# Reading a mode-opening figure: one electron in a widening wire

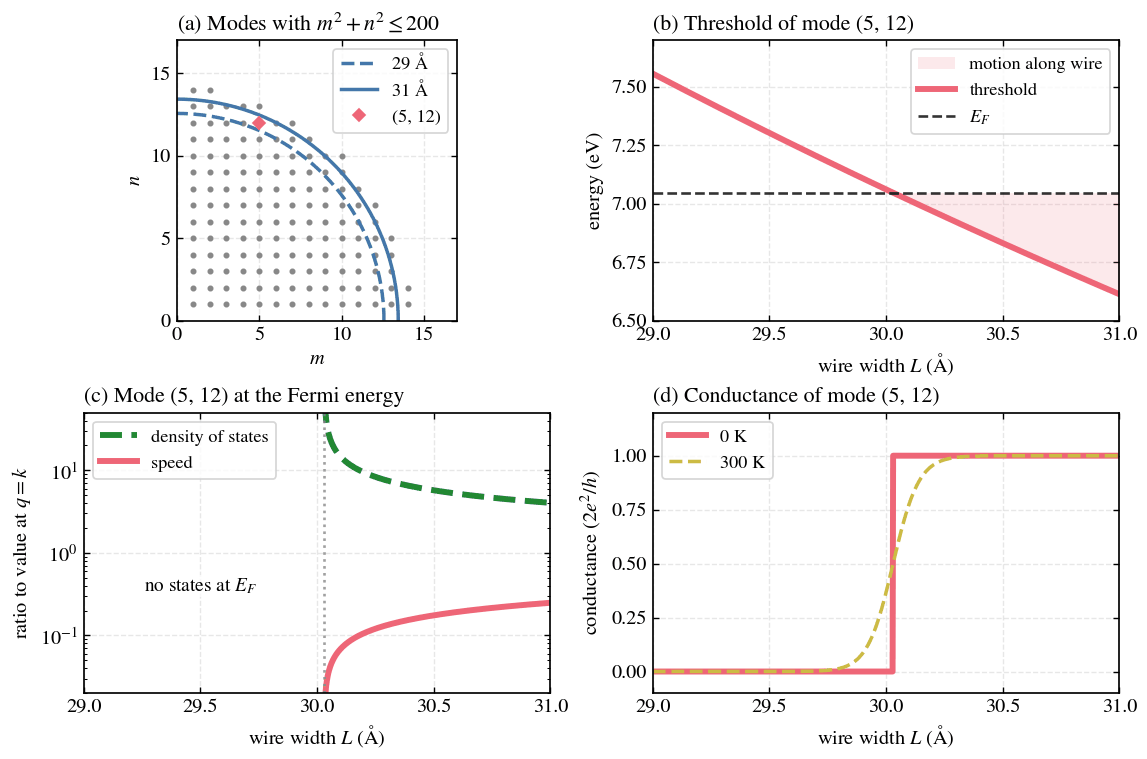

Figures of this type show how a conduction channel opens as a confining width grows. To read one, follow a single electron through all the panels. Ours arrives at the Fermi energy $E_F$ in transverse mode $(5,12)$ of a square wire, where $m$ and $n$ count the half-waves across the two sides. The model is free electrons between hard walls, with bulk copper's Fermi wavevector $k=1.36\ \text{Å}^{-1}$ and no scattering. The width $L$ is a continuous parameter here; a real copper wire could not be tuned so finely.

## 1. Find the electron's mode

In panel (a), each dot is a transverse mode, and each arc encloses the modes open at one width. The arc's radius is $kL/\pi$. The diamond lies outside the dashed arc and inside the solid one, so this mode opens somewhere between 29 and 31 Å.

Its mirror image across the diagonal, $(12,5)$, is equally far from the origin and opens at the same width. Panels (b) to (d) follow only one of the pair, so the whole wire's conductance rises by twice the step in (d).

## 2. Split its energy

In panel (b), find the width at which the red threshold meets the dashed line, and call it $L_c$. You can check your reading against (a): the diamond's distance from the origin is $\sqrt{5^2+12^2}=13$, so $L_c=13\pi/k$.

To the right of $L_c$, a vertical cut divides the electron's energy. The part up to the red curve is tied up in transverse motion, and the shaded part drives it along the wire. At 31 Å the shaded part is about 0.43 eV out of 7.05 eV. Speed goes as the square root of kinetic energy, so the electron moves along the wire at

$$\sqrt{0.43/7.05}\approx 0.25$$

of the speed it would have if all its energy were longitudinal. That reference case is the "$q=k$" of panel (c), $q$ being the wavevector along the wire. The right-hand end of the red curve there confirms the estimate.

## 3. Weigh speed against number

Follow the red curve in (c) back towards the dotted line. The electron slows towards a standstill, while the green density of states climbs. Now compare their distances from the $10^0$ line at any one width: they are equal and opposite. On a logarithmic axis, that mirror symmetry means the product of the two quantities is constant.

Current per unit energy depends on exactly this product. A barely open mode therefore carries as much current as one opened further: its electrons are slow, but there are more states per unit energy to carry them. This is why the 0 K curve in (d) jumps straight to a flat plateau at $2e^2/h$, with no trace of the square-root rise in speed or the divergence in (c).

The cancellation gives the conductance only if every electron that enters gets through. With scattering, transmission matters too, and the plateau is no longer guaranteed.

## 4. Turn up the temperature

Read the yellow curve in (d) at exactly 30.0 Å. The mode already conducts a sizeable fraction of its full value, although (c) says it has no states at $E_F$ there. Both panels are right. Our electron, at $E_F$, is still shut out, but thermally excited ones with slightly more energy can clear the threshold. The yellow curve is the Fermi function evaluated at the threshold energy, with the chemical potential held at $E_F$.

That lets you predict the width of the smeared step from panel (b):

- **Energy range:** a Fermi function goes from 10% to 90% over $2\ln 9\,k_BT\approx4.4\,k_BT$, where $k_B$ is Boltzmann's constant. At 300 K this is about 0.11 eV.
- **Conversion to width:** the threshold falls by about 0.95 eV over the 2 Å drawn, or 0.47 eV/Å.
- **Prediction:** $0.11/0.47\approx0.24$ Å.

Mark where the yellow curve passes 0.1 and 0.9, and compare the spacing. The slope in (b) thus sets the exchange rate between temperature and width: a steeper threshold would give a sharper step at the same temperature.